SOLUTION KEY: ABSORBER REFLECTION AND KERNEL WEIGHT FROM EDGE-FRAGMENT SENSITIVITIES

PROBLEM (30 marks)

A thin-mask EUV model multiplies the incident field by a local complex factor: 1 on the bare multilayer and ρ = a + ib on the absorber. All lengths are wafer lengths, that is, mask lengths divided by the reduction ratio. The multilayer fills x < 0 and the absorber fills x > 0. The straight edge x = 0 is cut into fragments of length w = 12 nm. The fragment |y| < w/2 moves by e towards positive x, which is outward from the bright region; the other fragments stay in place.

The image intensity, in units of the clear-field intensity, is

I(x) = Σ L_k |E_k(x)|²,  E_k(x) = ∫ h_k(x − s) m(s) d²s,  L_k ≥ 0,

where m is the mask factor. The model has two kernels. In focus they are

h₁(x,y) = exp[−(x² + y²)/(2σ²)]/(2πσ²),  h₂(x,y) = (x/σ) h₁(x,y),

with an assumed width σ = 10 nm. The time factor is exp(−iωt), and z is the distance of the image plane behind focus in the direction of propagation. Defocus multiplies the pupil function by exp(−iλzκ²/(4π)), where κ is the transverse wave number and λ = 13.5 nm; this is the paraxial form, with the common phase of the plane wave removed.

The following sensitivities S = dI/de at e = 0, y = 0 were made for the exercise and rounded as data are:

Reading   x (nm)   z (nm)   S (1/nm)
S₀        0        0        0.01697
S₊        0        +30      0.01399
S₋        0        −30      0.01077
S_out     +10      0        0.00148
S_in      −10      0        0.01908

Their errors are independent, with zero mean and a common standard deviation δ = 0.00002 1/nm, rounding included.

(a) Derive dI/de for a moved fragment. (5)
(b) Apply it to this model. (6)
(c) Reduce the five readings to three numbers with uncertainties. (5)
(d) Find |ρ|², the phase of ρ, and L₂. (5)
(e) Carry the data errors through to these parameters. (4)
(f) Find the effect of a common scale error of 0.1 % in the readings. (2)
(g) Find where the in-focus sensitivity along y = 0 changes sign. (3)

SOLUTION

(a) Sensitivity to one fragment

Let D be the mask factor inside the feature minus the factor outside. Here the feature is the bright region, so D = 1 − ρ. For e > 0, the move changes m by D in a strip of width e along the fragment. For e < 0, it changes m by −D in a strip of width |e|. With continuous kernels, both cases give

δE_k(x) = e D H_k(x) + o(e),  H_k(x) = ∫ h_k(x − s) dl,

where the line integral runs over the fragment. Expanding the squared modulus,

|E_k + δE_k|² = |E_k|² + 2 Re(E_k* δE_k) + |δE_k|².

The last term is of order e² and drops out of the derivative at e = 0. Hence

dI/de = 2 Re Σ L_k E_k*(x) D H_k(x).

E_k is the field of the unmoved mask. Since h_k is an inverse area, H_k and dI/de are inverse lengths.

(b) The two-kernel model

Normalisation. On a clear mask E₁ = 1, because h₁ integrates to 1, and E₂ = 0, because h₂ is odd in x. The clear-field intensity is 1, so L₁ = 1.

In focus. Put u = x/σ and define

t(u) = erf(u/√2),  φ(u) = exp(−u²/2)/√(2π),  g(u) = 2uφ(u).

Integration over the two half-planes gives

E₁ = (1 + ρ)/2 − t(u) D/2,  E₂ = D φ(u).

Integration over the fragment gives, at y = 0,

H₁ = H₀ exp(−u²/2),  H₂ = u H₁,  H₀ = erf[w/(2√2 σ)]/(√(2π) σ).

Let R = |ρ|², N = 1 − R and Q = |D|² = 1 + R − 2a. Since Re[(1 + ρ*)(1 − ρ)] = N, the first kernel contributes H₁(N − Qt). The second contributes H₁L₂Qg. Together,

S(x) = H₀ exp(−u²/2) {N − Q[t(u) − L₂ g(u)]}.  (1)

At the edge, through focus. The Gaussian pupil factor exp(−σ²κ²/2) and the defocus factor combine into one Gaussian, so σ is replaced in the normalised Gaussian h₁ by σc, with

c = √(1 + iτ),  τ = λz/(2πσ²).

The value of the pupil function at κ = 0 is unchanged, so h₁ still integrates to 1. It is also even in x, so E₁ = (1 + ρ)/2 at x = 0. The second kernel stays odd in x, so H₂ = 0 there. The line integral of h₁ is

H_z = erf[w/(2√2 σc)]/(√(2π) σc).

With (1 + ρ*)(1 − ρ) = N − 2ib,

S(0,z) = N Re H_z + 2b Im H_z.  (2)

Reversing z turns H_z into its complex conjugate. The sum of the two defocused readings therefore depends on N, and their difference depends on b.

(c) Reduction of the readings

Numerical values of the line integrals are:

H₀ = 0.01801 1/nm
Re H_z = 0.01315 1/nm at z = +30 nm
Im H_z = −0.007995 1/nm at z = +30 nm
H_d = H₀ exp(−u₁²/2) = 0.01092 1/nm, with u₁ = 10 nm/σ

Write H_r and H_i for the real and imaginary parts, t₁ = t(u₁), g₁ = g(u₁), and

K = Q(t₁ − L₂g₁).

Equations (1) and (2) make the readings linear in N, b and K:

S₀ = H₀N
S₊ = H_rN + 2H_ib
S₋ = H_rN − 2H_ib
S_out = H_d(N − K)
S_in = H_d(N + K)

The columns of coefficients belonging to N, b and K are mutually orthogonal. The least-squares equations therefore separate:

N = [H₀S₀ + H_r(S₊ + S₋) + H_d(S_out + S_in)]/M,  M = H₀² + 2H_r² + 2H_d²
b = (S₊ − S₋)/(4H_i)
K = (S_in − S_out)/(2H_d)

For equal independent errors, each variance is δ² divided by the squared length of the corresponding column:

δN = δ/√M,  δb = δ/(2√2 |H_i|),  δK = δ/(√2 H_d).

Orthogonality also makes the errors of N, b and K uncorrelated. The results are:

N = 0.9415 ± 0.0007
b = -0.1007 ± 0.0009
K = 0.8055 ± 0.0013

Five readings and three fitted numbers leave two degrees of freedom. The sum of squared residuals divided by δ² is 0.60. This is below its expectation value 2, so the redundancy in the readings gives no reason to reject the model.

(d) Parameters of the model

The reflectance ratio of absorber to multilayer is R = 1 − N = 0.0585. The real part of ρ follows from a² = R − b², which leaves two signs:

a = ±√(R − b²) = ±0.2200.

The weight of the second kernel follows from K:

L₂ = (t₁ − K/Q)/g₁,  Q = 1 + R − 2a.

The positive sign gives L₂ = −1.28, which violates L₂ ≥ 0. To test this rejection against the data errors, consider K − t₁Q, which must not be positive when L₂ ≥ 0. On the positive branch it equals 0.383 with a propagated standard uncertainty of 0.0021. It lies more than a hundred standard uncertainties above zero, and the positive sign is rejected.

The negative sign gives Q = 1.4985 and

ρ = -0.2200 − 0.1007 i.

Both parts are negative, so the phase lies in the third quadrant:

ψ = 180° + arctan(b/a) = 204.6°.

The kernel weight is L₂ = 0.300.

The in-focus readings alone contain ρ through R and Q, which are unchanged when ρ is replaced by ρ*. The sign of b, and with it the choice between ψ and 360° − ψ, comes from the difference S₊ − S₋.

(e) Propagation of the data errors

To first order in the errors, δR = δN. Differentiating a² = R − b² gives

da = (dR − 2b db)/(2a).

Substitution into dψ = (a db − b da)/R gives

dψ = db/a − b dR/(2Ra).

Since the errors of b and R are uncorrelated,

δψ² = (δb/a)² + [b δR/(2Ra)]².

For the kernel weight, first differentiate Q:

dQ = (1 − 1/a) dR + (2b/a) db.

Then

dL₂ = −dK/(g₁Q) + [K/(g₁Q²)] dQ.

The three uncorrelated contributions to δL₂ have these magnitudes:

from K: 0.0018
from R: 0.0027
from b: 0.0006

The contribution from R is the largest. An error in R changes a by dR/(2a), and this in turn changes Q. Adding the squares gives the final parameters:

R = 0.0585 ± 0.0007
ψ = 204.6° ± 0.3°
L₂ = 0.300 ± 0.003

These uncertainties contain the data errors and hold for the assumed σ and kernel shapes.

(f) Common scale error

Suppose every reading carries the same factor 1 + η, as from a wrong clear-field value. The reduction in (c) is linear, so N, b and K acquire that factor too:

dR = −Nη,  db = bη,  dK = Kη.

The phase formula from (e) becomes

dψ = (b/a) η (1 + R)/(2R).

For η = 0.1 %, the shifts are:

dR = -0.0009
dψ = 0.24°
dL₂ = -0.0050

The shift of L₂ is larger in magnitude than its random uncertainty. The residuals do not reveal η: multiplying N, b and K by 1 + η reproduces the scaled fitted readings, and the residuals themselves change by no more than that factor.

(g) Zero of the in-focus sensitivity

By (1), S(x) = 0 when

f(u) = t(u) − L₂g(u) = N/Q.

The derivative is

f′(u) = 2φ(u)[1 − L₂(1 − u²)],

which is positive for 0 ≤ L₂ < 1. Thus f rises from 0 at u = 0 towards 1. The inferred a is negative, so Q = 1 + R − 2a exceeds N = 1 − R, and N/Q lies between 0 and 1. There is one zero on the absorber side. For x ≤ 0, f ≤ 0 and S is positive, so there is none on the bright side.

Numerical solution gives u₀ = 1.196, or x₀ = σu₀ = 11.96 nm.

For its uncertainty, eliminate L₂ with QL₂ = (Qt₁ − K)/g₁. The zero then satisfies

F = N − Qt(u) + (Qt₁ − K)g(u)/g₁ = 0.

With B = t₁g(u₀)/g₁ − t(u₀), the derivatives at u₀ are:

F_R = −1 + (1 − 1/a)B
F_b = (2b/a)B
F_K = −g(u₀)/g₁
F_u = −Q f′(u₀)

Implicit differentiation gives

δx₀ = σ √[(F_RδR)² + (F_bδb)² + (F_KδK)²]/|F_u| = 0.02 nm.

Result: x₀ = 11.96 ± 0.02 nm. For x < x₀ on the line y = 0, moving the fragment outward raises the intensity to first order; for x > x₀ it lowers it. The fragment length enters (1) through the common factor H₀, so for given N, Q and L₂ it does not shift x₀.

Where along y = 0 does moving the fragment outward brighten the image, and where does it darken it? The plot shows equation (1) with the inferred N, Q and L₂, for w = 12 nm and σ = 10 nm, together with the three in-focus readings. The sensitivity peaks on the bright side of the edge, crosses zero at x₀ = 11.96 nm and is only weakly negative beyond it.

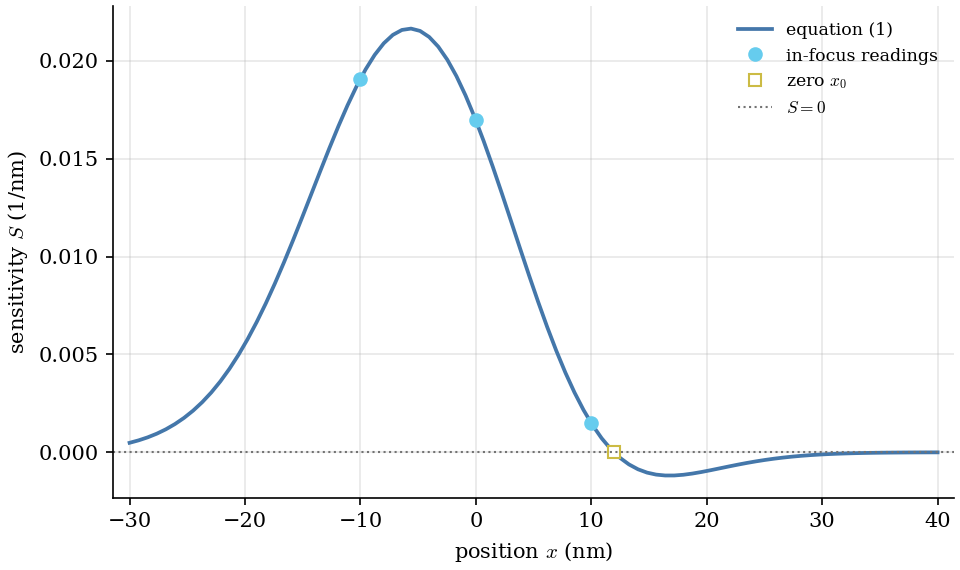

